# The amplification factor in early spinodal decomposition

A uniform solid solution is unstable to spinodal decomposition if some composition wave of arbitrarily small amplitude grows with time. The amplification factor $R(\mathbf k)$ of a wave with wave vector $\mathbf k$ is defined by writing its amplitude as proportional to $e^{Rt}$, so that $R>0$ means growth and $R<0$ decay. We derive $R$ for a cubic crystal whose lattice parameter depends on composition.

## Premises

**1. Composition.** A binary substitutional solid at fixed, uniform temperature $T$ is described by a continuous field $c(\mathbf r,t)$, the mole fraction of one component. Its mean is $c_0$, and $\phi=c-c_0$ is the deviation from the mean. Positions and volumes refer to the unstressed uniform crystal of composition $c_0$. All fields are periodic in a box of volume $V$, taken large enough for $\mathbf k$ to be treated as continuous.

**2. Free energy.** The free energy is

$$F=\int_V\left[f(c)+\kappa(\nabla c)^2+w\right]dV. \tag{1}$$

Here $f(c)$ is the free energy per volume of a uniform, stress-free solution, $\kappa$ is a positive constant, and $w$ is the elastic energy density. By convention the gradient term carries no factor $1/2$.

**3. Coherent elasticity.** A stress-free element of composition $c$ has the strain $\eta\phi\,\delta_{ij}$, where $\eta=a^{-1}da/dc$ is a constant and $a$ is the lattice parameter. The lattice is coherent: the actual strain derives from a single-valued displacement $\mathbf u$ as $\varepsilon_{ij}=(\partial_iu_j+\partial_ju_i)/2$. The stress and the energy follow from Hooke's law applied to the difference of the two strains,

$$\sigma_{ij}=C_{ijlm}\left(\varepsilon_{lm}-\eta\phi\,\delta_{lm}\right),\qquad w=\tfrac12\,\sigma_{ij}\left(\varepsilon_{ij}-\eta\phi\,\delta_{ij}\right). \tag{2}$$

Repeated Cartesian indices are summed, except in terms under an explicit summation sign. The coordinate axes are the cube axes, and the stiffnesses $C_{11}=C_{1111}$, $C_{12}=C_{1122}$ and $C_{44}=C_{1212}$ do not depend on composition. The crystal is elastically stable, which means that $w$ is positive definite:

$$B\equiv C_{11}+2C_{12}>0,\qquad C'\equiv\tfrac12(C_{11}-C_{12})>0,\qquad C_{44}>0.$$

At each instant $\mathbf u$ minimises $F$ for the current composition field.

**4. Conserved dynamics.** Composition changes by a flux $\mathbf J$ proportional to the gradient of the diffusion potential $\mu$,

$$\frac{\partial c}{\partial t}=-\nabla\cdot\mathbf J,\qquad \mathbf J=-M\nabla\mu,\qquad \mu=\frac{\delta F}{\delta c}. \tag{3}$$

The mobility $M$ is a positive constant, and there is no thermal noise. Since $\mu$ is an energy per volume, $M$ has the unit m⁵/(J s).

**5. Small amplitude.** The early stage is defined by keeping terms of first order in $\phi$ in the equation of motion. The symbol $f''$ stands for $d^2f/dc^2$ at $c_0$.

## The equation of motion

Vary $c$ by $\delta c$ and $\mathbf u$ by $\delta\mathbf u$. Because $w$ is a quadratic form, its variation is $\sigma_{ij}$ times the variation of $\varepsilon_{ij}-\eta\phi\,\delta_{ij}$. With the symmetry of $\sigma_{ij}$, Eq. (1) gives

$$\delta F=\int_V\left[f'(c)\,\delta c+2\kappa\nabla c\cdot\nabla\delta c+\sigma_{ij}\,\partial_j\delta u_i-\eta\,\sigma_{ii}\,\delta c\right]dV.$$

Integrate the second and third terms by parts. The surface terms cancel by periodicity, leaving

$$\delta F=\int_V\left[\left(f'(c)-2\kappa\nabla^2c-\eta\,\sigma_{ii}\right)\delta c-(\partial_j\sigma_{ij})\,\delta u_i\right]dV.$$

By premise 3 the coefficient of $\delta u_i$ vanishes, which is the condition of mechanical equilibrium,

$$\partial_j\sigma_{ij}=0. \tag{4}$$

The readjustment of $\mathbf u$ that accompanies a change of composition therefore contributes nothing to $\delta F$ at first order, and the coefficient of $\delta c$ is the diffusion potential:

$$\mu=f'(c)-2\kappa\nabla^2c-\eta\,\sigma_{ii}. \tag{5}$$

Equations (3) and (5) combine into the Cahn–Hilliard equation with coherency stress,

$$\frac{\partial c}{\partial t}=M\nabla^2\left[f'(c)-2\kappa\nabla^2c-\eta\,\sigma_{ii}\right]. \tag{6}$$

The right side is a divergence, so its integral over the box vanishes and $c_0$ is constant in time. One more integration by parts shows that the free energy cannot increase:

$$\frac{dF}{dt}=\int_V\mu\,\frac{\partial c}{\partial t}\,dV=-M\int_V(\nabla\mu)^2\,dV\le0.$$

The uniform state $\phi=0$, $\mathbf u=0$ is a stationary solution of Eq. (6). To examine its stability, use premise 5 to replace $f'(c)$ by $f'(c_0)+f''\phi$. The constant drops out under the Laplacian, and the other two terms in the bracket are already linear. Hence

$$\frac{\partial\phi}{\partial t}=M\nabla^2\left[f''\phi-2\kappa\nabla^2\phi-\eta\,\sigma_{ii}\right]. \tag{7}$$

Equations (2), (4) and (7) are linear and have constant coefficients, so the terms of the Fourier series

$$\phi(\mathbf r,t)=\sum_{\mathbf k\ne0}\phi_{\mathbf k}(t)\,e^{\mathrm i\mathbf k\cdot\mathbf r}$$

evolve independently. The term $\mathbf k=0$ is absent because $\phi$ has zero mean. The periodic displacement gives a strain of zero mean as well, so by Eq. (2) the crystal carries no mean stress.

## Growth without misfit

Take first $\eta=0$. On each Fourier term $\nabla^2$ acts as multiplication by $-k^2$, and Eq. (7) becomes $d\phi_{\mathbf k}/dt=R\,\phi_{\mathbf k}$. Its solution is

$$\phi_{\mathbf k}(t)=\phi_{\mathbf k}(0)\,e^{Rt},\qquad R(k)=-Mk^2\left(f''+2\kappa k^2\right). \tag{8}$$

The factor $k^2$ comes from the conservation law and makes $R$ vanish as $k\to0$. The sign of $R$ is set by the bracket. If $f''\ge0$, the bracket is positive for every $k>0$ and all waves decay. If $f''<0$, it is negative for $0<k<k_c$, where

$$k_c^2=-\frac{f''}{2\kappa}. \tag{9}$$

Waves longer than $\lambda_c=2\pi/k_c$ then grow, and shorter ones decay. The boundary $f''=0$ between the two cases is called the chemical spinodal.

To find the fastest wave for $f''<0$, complete the square in $k^2$:

$$R=\frac{Mf''^2}{8\kappa}-2M\kappa\left(k^2+\frac{f''}{4\kappa}\right)^2.$$

The squared term vanishes at one positive wave number $k_m$, which is therefore the position of the maximum:

$$k_m^2=-\frac{f''}{4\kappa},\qquad k_m=\frac{k_c}{\sqrt2},\qquad R_m=\frac{Mf''^2}{8\kappa}=2M\kappa k_m^4. \tag{10}$$

At fixed $M$ and $\kappa$, the growth time $1/R_m$ thus scales as the fourth power of the wavelength $\lambda_m=2\pi/k_m$. In terms of $k_m$ and $R_m$ the amplification factor reads

$$R=R_m\left[1-\left(\frac{k^2}{k_m^2}-1\right)^2\right]. \tag{11}$$

The squared amplitude $|\phi_{\mathbf k}|^2$ is multiplied by $e^{2Rt}$ in a time $t$. By Eq. (11), this gain lies within a factor $e$ of its peak value for

$$\left|\frac{k^2}{k_m^2}-1\right|\le\frac{1}{\sqrt{2R_mt}}.$$

The band narrows around $k_m$ as time passes, so the linear dynamics selects the length $\lambda_m$.

## The coherency stress of a composition wave

For $\eta\ne0$ we need $\sigma_{ii}$ in terms of $\phi$. Cubic symmetry gives $C_{ijlm}\delta_{lm}=B\,\delta_{ij}$, so Eq. (2) yields

$$\sigma_{ij}=C_{ijlm}\,\partial_mu_l-B\eta\phi\,\delta_{ij},\qquad \sigma_{ii}=B\left(\nabla\cdot\mathbf u-3\eta\phi\right). \tag{12}$$

Consider one Fourier term with $\mathbf k=k\mathbf n$, where $\mathbf n$ is a unit vector, and define the acoustic tensor $A_{il}=C_{ijlm}n_jn_m$. Its components are

$$A_{11}=C_{11}n_1^2+C_{44}(n_2^2+n_3^2),\qquad A_{12}=(C_{12}+C_{44})\,n_1n_2, \tag{13}$$

with the others obtained by permuting the indices. For any vector $\mathbf v\ne0$, the number $\mathbf v\cdot A\mathbf v$ is twice the elastic energy density of the nonzero strain $(v_in_j+v_jn_i)/2$. It is positive by premise 3, so $A$ is positive definite and has an inverse.

Inserting Eq. (12) into the equilibrium condition (4) gives

$$-k^2A\,\mathbf u_{\mathbf k}-\mathrm ikB\eta\,\phi_{\mathbf k}\,\mathbf n=0,\qquad \mathbf u_{\mathbf k}=-\frac{\mathrm iB\eta\,\phi_{\mathbf k}}{k}\,A^{-1}\mathbf n.$$

The Fourier coefficient of the dilatation $\nabla\cdot\mathbf u$ is then

$$\mathrm ik\,\mathbf n\cdot\mathbf u_{\mathbf k}=B\eta S\,\phi_{\mathbf k},\qquad S(\mathbf n)\equiv\mathbf n\cdot A^{-1}\mathbf n.$$

Substitution into the trace in Eq. (12) gives

$$(\sigma_{ii})_{\mathbf k}=-2\eta\,Y(\mathbf n)\,\phi_{\mathbf k},\qquad Y(\mathbf n)\equiv\frac B2\left[3-B\,S(\mathbf n)\right]. \tag{14}$$

The wave number has cancelled, so the modulus $Y$ depends on the direction of the wave but not on its length. The stress term in Eq. (7) becomes $2\eta^2Y\phi_{\mathbf k}$, which has the same form as $f''\phi_{\mathbf k}$. The amplification factor of the coherent crystal is therefore

$$\boxed{R(\mathbf k)=-Mk^2\left[f''+2\eta^2Y(\mathbf n)+2\kappa k^2\right].} \tag{15}$$

Along a fixed direction this is Eq. (8) with $f''$ replaced by

$$g(\mathbf n)=f''+2\eta^2Y(\mathbf n).$$

All waves along $\mathbf n$ decay if $g\ge0$. If $g<0$, the steps leading to Eqs. (9) and (10) give

$$k_c^2=-\frac{g}{2\kappa},\qquad k_m=\frac{k_c}{\sqrt2},\qquad R_m=\frac{Mg^2}{8\kappa}. \tag{16}$$

### Energy of the wave

Take $\phi=\phi_0\cos(\mathbf k\cdot\mathbf r)$, and denote averages over the box by angle brackets. In the average of $w$ from Eq. (2), the term $\langle\sigma_{ij}\partial_ju_i\rangle$ vanishes after integration by parts, by Eq. (4). With Eq. (14), what remains is

$$\langle w\rangle=-\tfrac12\eta\,\langle\sigma_{ii}\phi\rangle=\eta^2Y\langle\phi^2\rangle.$$

The displacement varies along $\mathbf n$ and is constant on planes perpendicular to it, so the normal strain along any direction in those planes is zero. The elastic strain along such a direction is thus $-\eta\phi$, whatever the displacement. Since $w$ is positive definite, $\langle w\rangle>0$ for $\eta\ne0$, and hence $Y>0$. Coherency lowers $R$ for every wave.

Now expand $f$ to second order. The linear term averages to zero, while $\langle\phi^2\rangle=\phi_0^2/2$ and $\langle(\nabla\phi)^2\rangle=k^2\phi_0^2/2$. The free energy of the wave relative to the uniform state is

$$\frac{\Delta F}{V}=\frac{\phi_0^2}{4}\left[f''+2\eta^2Y+2\kappa k^2\right].$$

This is the bracket of Eq. (15). The waves that grow are those that lower the free energy.

## The direction of fastest growth

From Eq. (13), the first component of $A\mathbf n$ is

$$(A\mathbf n)_1=n_1\left[C_{11}n_1^2+(C_{12}+2C_{44})(1-n_1^2)\right],$$

and likewise for the other two. If $\mathbf n$ has $p$ nonzero components, all of equal magnitude, each of them has $n_i^2=1/p$. Then $\mathbf n$ is an eigenvector of $A$, and its eigenvalue is

$$\frac1S=\frac{C_{11}+(p-1)(C_{12}+2C_{44})}{p}.$$

The cases $p=1,2,3$ are the directions $[100]$, $[110]$ and $[111]$. Equation (14) gives for them

$$Y_{100}=\frac{B\,(C_{11}-C_{12})}{C_{11}},\qquad Y_{110}=\frac{B\,(C_{11}-C_{12}+6C_{44})}{2\,(C_{11}+C_{12}+2C_{44})},\qquad Y_{111}=\frac{6BC_{44}}{B+4C_{44}}. \tag{17}$$

An elastically isotropic solid has $C_{44}=C'$, that is, $C_{12}+2C_{44}=C_{11}$. Then $A\mathbf n=C_{11}\mathbf n$ for every $\mathbf n$, and $Y=Y_{100}$ in all directions. In terms of Young's modulus $E$ and Poisson's ratio $\nu$, one has $B=E/(1-2\nu)$, $C_{11}-C_{12}=E/(1+\nu)$ and $C_{11}=E(1-\nu)/[(1+\nu)(1-2\nu)]$, so that $Y=E/(1-\nu)$.

For a crystal with $C_{44}>C'$, we now show that $Y$ is smallest along the cube axes. Equation (13) gives the identity

$$\mathbf v\cdot A\mathbf v=C_{11}(\mathbf n\cdot\mathbf v)^2+\sum_{i<j}\left[C'(n_iv_j-n_jv_i)^2+(C_{44}-C')(n_iv_j+n_jv_i)^2\right].$$

Indeed, on both sides the coefficient of $n_1^2v_1^2$ is $C_{11}$, that of $n_1^2v_2^2$ is $C_{44}$, and that of $n_1n_2v_1v_2$ is $2(C_{12}+C_{44})$; the rest follow by permutation. For $C_{44}>C'$ the sum is non-negative. Choose $\mathbf v=A^{-1}\mathbf n$, so that $\mathbf v\cdot A\mathbf v=\mathbf n\cdot\mathbf v=S>0$. The identity then gives $S\ge C_{11}S^2$, or $S\le1/C_{11}$, and by Eq. (14)

$$Y(\mathbf n)\ge Y_{100}.$$

Equality requires $n_iv_j=0$ for all $i\ne j$. If $\mathbf n$ had two nonzero components, this would force $\mathbf v=0$, which is impossible. The minimum is therefore reached along the cube axes and nowhere else.

In such a crystal the $\langle100\rangle$ waves are the first to become unstable as $f''$ decreases, and by Eq. (16) they have the largest $R_m$. The limit of stability, called the coherent spinodal, is

$$f''+2\eta^2Y_{100}=0. \tag{18}$$

In the range $-2\eta^2Y_{100}<f''<0$ the stress-free free energy is concave, yet every small wave in the coherent crystal decays.

These results hold under premises 1 to 5: an isothermal continuum with a coherent, linearly elastic lattice, constant $\kappa$, $M$, $\eta$ and stiffnesses, no noise, and an equation of motion of first order in $\phi$.

## Illustration: a model of Au–Ni

Let $c$ be the mole fraction of Ni in a face-centred cubic Au–Ni solution, with $c_0$ = 0.5. We assume that the stiffnesses of the alloy are independent of temperature and equal to the means of those of the pure metals, weighted by $1-c_0$ and $c_0$. The values for the metals are compiled room-temperature values listed by Blaschke.

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $C_{44}$ (GPa) |
|---|---|---|---|
| Au | 192.44 | 162.98 | 42 |
| Ni | 248.1 | 154.9 | 124.2 |
| Model alloy | 220.3 | 158.9 | 83.1 |

The model alloy has $C'$ = 30.7 GPa, which is less than $C_{44}$, so Eq. (18) applies.

For the stress-free free energy we assume

$$f=\rho\left\{(\Omega-\gamma k_BT)\,c(1-c)+k_BT\left[c\ln c+(1-c)\ln(1-c)\right]\right\},$$

where $k_B$ is Boltzmann's constant and $\rho=4/a^3$ is the density of sites in the reference crystal. The assumed parameters are an interaction energy $\Omega$ = 0.4 eV, an excess-entropy coefficient $\gamma$ = 2, a lattice parameter $a$ = 0.38 nm, a misfit $|\eta|$ = 0.14, a gradient coefficient $\kappa$ = 10⁻¹⁰ J/m and a mobility $M$ = 10⁻³⁰ m⁵/(J s). All the results below belong to this model.

Two differentiations give

$$f''=\rho\left\{-2\Omega+k_BT\left[2\gamma+\frac{1}{c_0(1-c_0)}\right]\right\}=2\rho\Omega\left(\frac{T}{T_{\rm ch}}-1\right),$$

where the temperature of the chemical spinodal is

$$T_{\rm ch}=\frac{2\Omega}{k_B\left\{2\gamma+1/[c_0(1-c_0)]\right\}}.$$

Solving Eq. (18) for the temperature gives the coherent spinodal,

$$T_{\rm coh}=T_{\rm ch}\left(1-\frac{\eta^2Y_{100}}{\rho\Omega}\right). \tag{19}$$

With $\rho\Omega$ = 4.67 GPa, these are $T_{\rm ch}$ = 1160 K and $T_{\rm coh}$ = 431 K. Coherency lowers the limit of stability by 730 K, to less than half its stress-free value. By Eq. (19), a misfit above $(\rho\Omega/Y_{100})^{1/2}$ = 0.177 would remove the instability at this composition for all temperatures.

Let the uniform alloy be quenched to $T$ = 400 K, below $T_{\rm coh}$, where $f''$ = −6.12 GPa. Equation (17) gives the following values.

| Direction | $Y$ (GPa) | $2\eta^2Y$ (GPa) | $g$ (GPa) |
|---|---|---|---|
| $[100]$ | 150 | 5.87 | −0.249 |
| $[110]$ | 276 | 10.8 | 4.71 |
| $[111]$ | 308 | 12.1 | 5.96 |

Long waves along the cube axes grow. Along $[110]$ and $[111]$ the term $2\eta^2Y$ exceeds $2\rho\Omega$, while $f''\ge-2\rho\Omega$, so waves in these directions decay at every temperature.

The band of growing waves, where $R>0$, shrinks toward $k=0$ as the quench temperature approaches the coherent spinodal. The curves show Eq. (15) along $[100]$ for $T$ = 400, 410 and 420 K and for $T_{\rm coh}$ = 431 K, with all other parameters fixed. The maximum falls and moves to longer waves as $T$ rises, and at $T_{\rm coh}$ only $R=-2M\kappa k^4$ remains, so every wave decays.

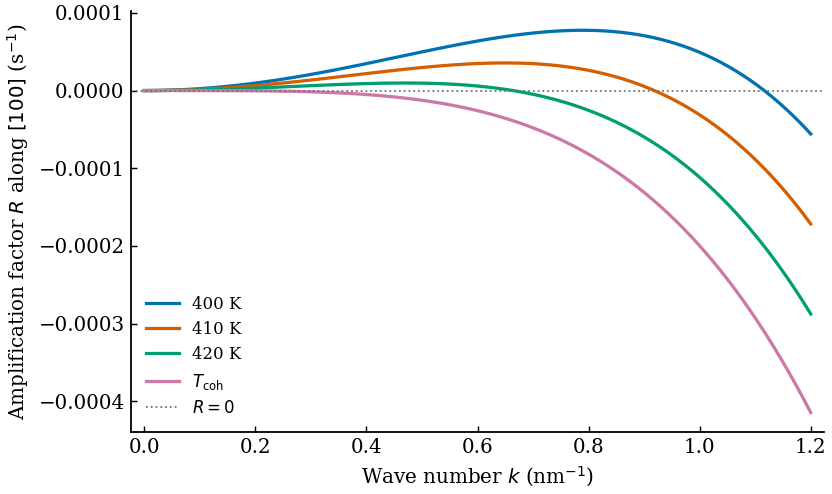

Equation (16) gives the scales of the $[100]$ waves, and Eqs. (9) and (10) give those of the same model with $\eta=0$.

| | $\lambda_c$ (nm) | $\lambda_m$ (nm) | $1/R_m$ (s) |
|---|---|---|---|
| Without misfit | 1.14 | 1.61 | 21.3 |
| Coherent, $[100]$ | 5.63 | 7.96 | 1.29 × 10⁴ |

Since $g_{100}=2\rho\Omega\,(T-T_{\rm coh})/T_{\rm ch}$, the two rows are related by the ratio of the undercoolings,

$$r=\frac{f''}{g_{100}}=\frac{T_{\rm ch}-T}{T_{\rm coh}-T},$$

which here equals 24.6. Coherency strain lengthens the fastest-growing wave by the factor $\sqrt r$ = 4.96 and divides its amplification factor by $r^2$ = 604.